GAP FRACTION OF A LINE ARRAY AND THE CONDITION FOR AN UNRESOLVED BAND

1. Premises and conventions

The spectral coordinate is the photon energy E. The array has centroid E₀, and x = E − E₀ is the distance from it.

(P1) The array has L lines. Their centres X₁, …, X_L are independent random numbers with the same Gaussian density

g(x) = exp(−x²/2s²) / (√(2π) s).

Here s is the standard deviation of the line positions. Each line counts once, whatever its intensity.

(P2) Each line covers the closed interval of full width w about its centre. Line i covers the point x if |x − X_i| ≤ w/2. For a bell-shaped profile, w is taken as the full width at half maximum (FWHM).

(P3) A point is uncovered if no line covers it. A gap is a connected stretch of uncovered points. The gap fraction of a window is the expected uncovered length in the window divided by the window length.

Two abbreviations are used throughout:

n = L g(0) = L / (√(2π) s), the expected number of line centres per unit energy at the centroid,

τ = n w = L w / (√(2π) s), the coverage number.

Both n and τ refer to the centre of the array. τ is a pure number. It is the ratio of the line width w to the mean spacing 1/n.

Claim: for L → ∞ at fixed τ and s, the gap fraction near the centre tends to exp(−τ).

2. One line and one point

Line i covers x if its centre lies between x − w/2 and x + w/2. The probability is the integral of g over this interval:

p(x) = ∫ g(y) dy from x − w/2 to x + w/2
     = ½ { erf[(x + w/2)/(√2 s)] − erf[(x − w/2)/(√2 s)] }.   (1)

At the centroid the two terms combine, because erf is odd:

p(0) = erf[ w/(2√2 s) ].   (2)

The derivative of (1) is p′(x) = g(x + w/2) − g(x − w/2). For x > 0 the point x + w/2 lies farther from zero than x − w/2, so p′(x) < 0. By symmetry p′(x) > 0 for x < 0. Coverage by a given line is therefore most probable at the centroid.

3. L lines and one point

The point x is uncovered if each of the L lines misses it. Each misses with probability 1 − p(x). The centres are independent, so the probabilities multiply:

G(x) = [1 − p(x)]^L.   (3)

G(x) has its minimum at x = 0, since p(x) has its maximum there.

From a probability to a fraction of length: let U(x) be 1 if x is uncovered and 0 otherwise. The uncovered length in the window |x| ≤ a is the integral of U(x) over the window. U is non-negative, so the expectation may be taken inside the integral (Tonelli's theorem), and the expectation of U(x) is G(x). The gap fraction of the window is

F(a) = (1/2a) ∫ G(x) dx from −a to a.   (4)

As a → 0, F(a) → G(0), because G is continuous.

4. Bounds at the centroid

Put q = w/(√(2π) s) = τ/L. This is the width w times the peak density g(0). Assume q < 1.

Upper bound on p(0). The density does not exceed g(0), so p(0) ≤ q.

Lower bound on p(0). With u = w/s and exp(−z²/2) ≥ 1 − z²/2,

p(0) = (2/√(2π)) ∫ exp(−z²/2) dz from 0 to u/2
     ≥ (2/√(2π)) [u/2 − u³/48]
     = q (1 − u²/24).

Since u = √(2π) τ/L, the correction is u²/24 = πτ²/(12L²).

Bounds on the logarithm. For 0 ≤ p < 1,

−ln(1 − p) = p + p²/2 + p³/3 + …

All terms are non-negative, so the sum is at least p. Replacing the denominators 3, 4, … by 2 increases the sum, so it is at most

p + (p²/2)(1 + p + p² + …) = p + p²/[2(1 − p)].

This upper expression increases with p, so p(0) may be replaced in it by q. Multiplication by L gives

τ − πτ³/(12L²) ≤ −ln G(0) ≤ τ + τ²/[2(L − τ)].   (5)

Both corrections vanish for L → ∞ at fixed τ. Hence

G(0) → exp(−τ) = exp[ −L w / (√(2π) s) ].   (6)

Inequality (5) also states what is needed at finite L. The replacement of G(0) by exp(−τ) has a small relative error if both τ²/[2(L − τ)] and πτ³/(12L²) are small compared with 1.

5. Away from the centroid

At fixed τ and s, L → ∞ implies w → 0. Because g is continuous, p(x)/w → g(x), and therefore

L p(x) → L w g(x) = τ exp(−x²/2s²).

Since p(x) → 0, the logarithm satisfies −L ln(1 − p) → τ exp(−x²/2s²) as well. Thus

G(x) → exp[ −τ exp(−x²/2s²) ].   (7)

G lies between 0 and 1, so the limit may be taken inside the integral (4) by dominated convergence. In the limit, the gap fraction of the window |x| ≤ a obeys

exp(−τ) ≤ F(a) ≤ exp[ −τ exp(−a²/2s²) ].   (8)

To see what "near the centre" means, expand (7) to second order in x:

exp[−τ(1 − x²/2s² + …)] = exp(−τ) [1 + τx²/(2s²) + …].

The mean of x² over |x| ≤ a is a²/3. Therefore

F(a) = exp(−τ) [1 + τa²/(6s²) + …].   (9)

The window is near the centre if a ≪ s and τa² ≪ 6s². The second condition tightens as τ grows.

6. Check through the spacings

The same result follows from a different count. Consider a uniform array of independent centres with density n, extended without end (a Poisson process). The distance r from one centre to the next on its right exceeds a given value r with probability exp(−n r), so its density is n exp(−n r).

Two neighbours leave a gap if r > w, and the gap then has length r − w. The mean uncovered length per line is

∫ (r − w) n exp(−n r) dr from w to ∞ = exp(−n w)/n.   (10)

There are n lines per unit energy. Multiplication by n gives the uncovered fraction exp(−n w) = exp(−τ), in agreement with (6).

The same count gives two further results for the uniform array:
– A given line is followed by a gap with probability exp(−τ). The number of gaps per unit energy is n exp(−τ).
– The mean length of a gap is the uncovered fraction divided by this number, which is 1/n.

The mean gap length is thus independent of w at fixed n. Broader lines make gaps rarer, while the mean length of the surviving gaps stays the same.

7. Condition for a merged band

Let f be the gap fraction tolerated at the centre, with 0 < f < 1. The array is called merged at level f if exp(−τ) ≤ f. Taking logarithms and inserting τ,

L w ≥ √(2π) s ln(1/f).   (11)

The scale of the condition is √(2π) s = 2.507 s. At L w equal to this scale, τ = 1 and the gap fraction is still 1/e = 0.368. Each further increase of L w by √(2π) s divides the gap fraction by e. A small gap fraction therefore requires L w well above 2.5 s.

Thresholds from (11):

f = 1/2:     L w/s = 1.74
f = 1/10:    L w/s = 5.77
f = 1/100:   L w/s = 11.5

Extent of the merged part. If τ > ln(1/f), the gap fraction (7) stays at or below f as long as τ exp(−x²/2s²) ≥ ln(1/f). Solving for x gives |x| ≤ x_f with

x_f = s √{ 2 ln[ τ / ln(1/f) ] }.   (12)

Outside this range the local gap fraction exceeds f.

Compared with the tolerated level f = 1/10, the local gap fraction stays higher across the whole array for τ = 1 and τ = 2, but falls below it around the centroid for τ = 5 and τ = 10. The curves show the limit (7) against x/s, each at fixed τ. Doubling τ from 5 to 10 moves the edge of the merged part only from x_f = 1.25 s to 1.71 s.

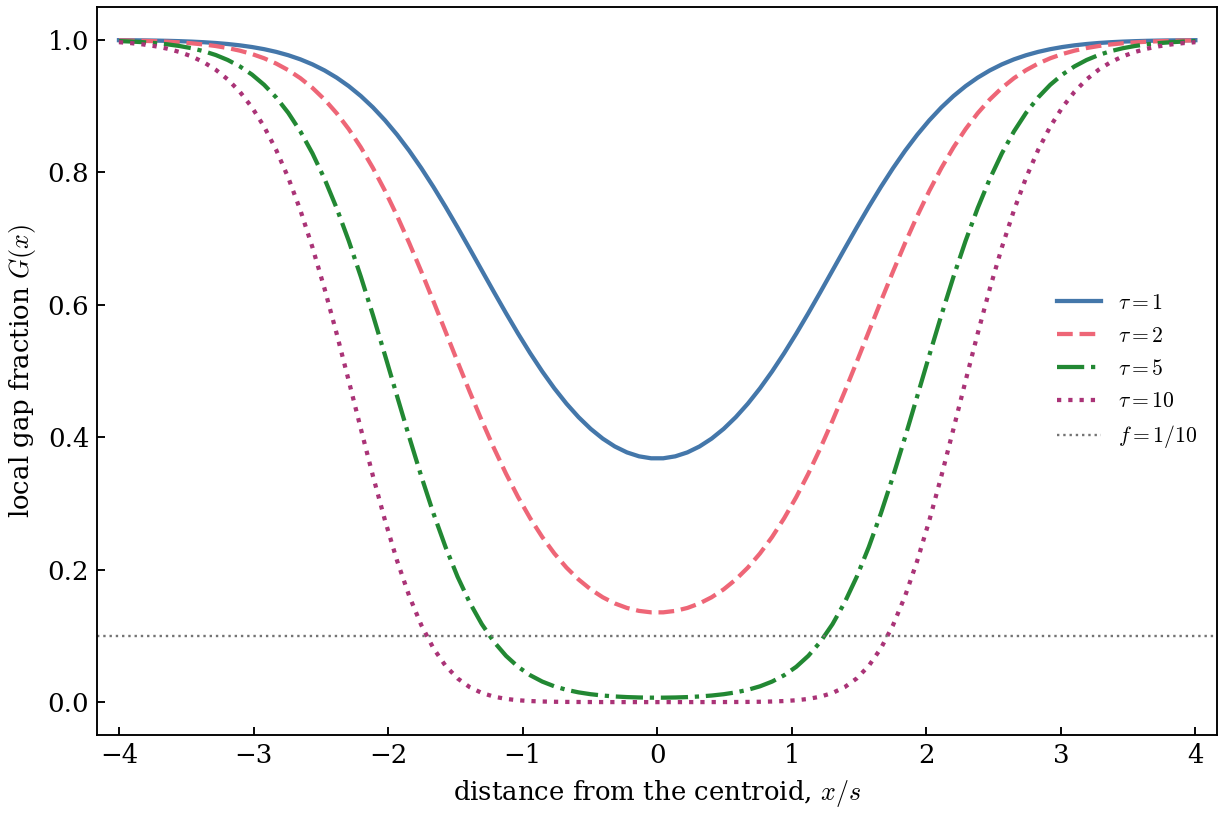

8. A small gap fraction and a gap-free window

A small gap fraction does not by itself ensure that a window has no gap, since the number of possible gaps grows with the window length. The following bound separates the two statements.

Take a window of length D = m w about the centroid, with m fixed while L → ∞ at fixed τ and s. Its length then tends to zero relative to s.

A gap begins at the right-hand edge of a line centred at y if no other centre lies in (y, y + w]. The probability of this for the L − 1 other lines is [1 − Q(y)]^(L−1), where Q(y) is the integral of g from y to y + w. The expected number of gaps beginning in the window is

N_D = L ∫ g(y) [1 − Q(y)]^(L−1) dy,

with y running over the centres whose right-hand edges lie in the window. In this range L w g(y) → τ and (L − 1) Q(y) → τ. The range has length m w, so

N_D → m τ exp(−τ) = n D exp(−τ).   (13)

If the window contains an uncovered point, then either its left end is uncovered or a gap begins inside it. The first event has limiting probability exp(−τ). The probability of the second does not exceed the expected number (13), by Markov's inequality. In the limit,

Prob(window has an uncovered point) ≤ (1 + n D) exp(−τ).   (14)

Hence the window is fully covered with probability at least 1 − δ, where 0 < δ < 1, if

τ ≥ ln[(1 + n D)/δ].   (15)

Condition (11) controls the uncovered share of the energy axis. Condition (15) controls the presence of any gap, and the required τ grows with the logarithm of the number of lines in the window.

9. Number of separate groups in the whole array

Overlapping lines form groups. Each group ends at the right-hand edge of one line, after which no other centre lies within w. The expected number of groups is therefore the integral of section 8 taken over all y:

K = L ∫ g(y) [1 − Q(y)]^(L−1) dy from −∞ to ∞.   (16)

As L → ∞ at fixed τ and s, the factor in brackets tends to exp[−τ exp(−y²/2s²)]. The integrand is bounded by g(y), so dominated convergence applies. Expanding the exponential and using

∫ g(y) exp(−k y²/2s²) dy from −∞ to ∞ = 1/√(k + 1),

one obtains

K/L → Σ (−τ)^k / [k! √(k + 1)], k = 0, 1, 2, …   (17)

For τ → 0 the sum tends to 1: each line is then its own group. The first correction is −τ/√2.

10. Lines of the array 4d² to 4d 4f

The lower configuration is 4d² and the upper one is 4d 4f, both outside closed subshells. The number of lines follows from the numbers of levels with each total angular momentum J. Write Λ for the total orbital and S for the total spin quantum number.

4d²: two equivalent d electrons give Λ = 0, …, 4. The orbital function is symmetric for even Λ and antisymmetric for odd Λ. The total function must be antisymmetric, so even Λ goes with S = 0 and odd Λ with S = 1. The terms are ¹S, ¹D, ¹G, ³P, ³F.

4d 4f: the electrons are in different subshells, so each Λ = 1, …, 5 occurs with S = 0 and S = 1. The terms are ¹P, ¹D, ¹F, ¹G, ¹H and ³P, ³D, ³F, ³G, ³H.

Each term gives the levels J = |Λ − S|, …, Λ + S. The counts are:

J:        0  1  2  3  4  5  6
4d²:      2  1  3  1  2  0  0
4d 4f:    1  3  4  4  4  3  1

Check by the number of states, Σ(2J + 1): the first row gives 45, the number of ways to place two electrons in ten d spin-orbitals. The second gives 140, the product of ten d and fourteen f spin-orbitals.

Spin-orbit and Coulomb interactions conserve J. They mix levels of equal J within a configuration but leave the counts unchanged.

The configurations have opposite parity. Electric dipole transitions require J to change by 0 or ±1, with J = 0 to J = 0 excluded. Adding the allowed pairs in order of the lower J:

L = 2·3 + 1·(1 + 3 + 4) + 3·(3 + 4 + 4) + 1·(4 + 4 + 4) + 2·(4 + 4 + 3) = 81.   (18)

The model treats each allowed pair as one line, irrespective of its strength. If some strengths vanish, L is smaller, and G(0) in (3) is larger at the same w and s.

11. Doppler width

Premises: the ions have mass M and a Maxwellian velocity distribution at temperature T, there is no mean flow, and Doppler broadening is the sole broadening included. The Doppler shift is taken to first order in v/c, where v is the velocity component towards the observer.

This component is Gaussian with variance k_B T/M. A line at rest energy E₀ is observed at E₀(1 + v/c), so its profile is Gaussian with standard deviation

σ_D = E₀ √[k_B T/(M c²)].

The profile falls to half its maximum at a distance h with exp(−h²/2σ_D²) = 1/2, which gives h = σ_D √(2 ln 2). The FWHM is 2h:

w = E₀ √[8 ln 2 · k_B T/(M c²)].   (19)

A line at rest energy E₀ + X has width κ(E₀ + X), with κ = w/E₀. The widths thus differ slightly across the array. The effect at the centroid follows from the covering condition |X| ≤ κ(E₀ + X)/2. For κ < 2 it is met for

−κE₀/(2 + κ) ≤ X ≤ κE₀/(2 − κ).

This interval has length w/(1 − κ²/4). Using the common width (19) therefore changes the covering length by a relative amount of order κ²/4.

12. Numerical illustration: Sn¹²⁺, 4d² to 4d 4f

Inputs of the model:
– centroid E₀ = 92 eV (assumed)
– standard deviation of the line positions s = 3 eV (assumed)
– ion temperature k_B T = 30 eV (assumed)
– ion mass M = 118.71 amu (given)
– number of lines L = 81, from (18)

The results belong to this model, since they rest on the assumed values.

Step 1, Doppler width. Equation (19) gives w = 3.57 meV.

Step 2, spacing. The mean spacing at the centre is 1/n = √(2π) s/L = 92.8 meV.

Step 3, coverage. The summed width is L w = 0.289 eV, against the scale √(2π) s = 7.52 eV. Their ratio is τ = 0.0384.

Step 4, gap fraction. Equation (6) gives exp(−τ) = 0.9623. The finite product (3) with (2) gives G(0) = 0.9623. About 3.8 percent of the energy axis at the centre is covered, and by section 3 the expected coverage is lower elsewhere.

Step 5, groups. Equation (17) gives K = 78.8 separate groups for the 81 lines.

The summed width is less than a tenth of √(2π) s. The Doppler-broadened model array is therefore not merged: it consists largely of separate lines.

Step 6, width needed for merging. For a tolerated gap fraction f = 0.1, condition (11) requires

w = √(2π) s ln(1/f)/L = 214 meV,

which is 59.9 times the Doppler width. At this width the finite product (3) gives a central gap fraction of 0.0968, below the tolerated value. Since (19) grows as √T, Doppler broadening alone would reach this width at k_B T = 1.08 × 10⁵ eV. At the assumed temperature, merging of this model array requires a further source of line width.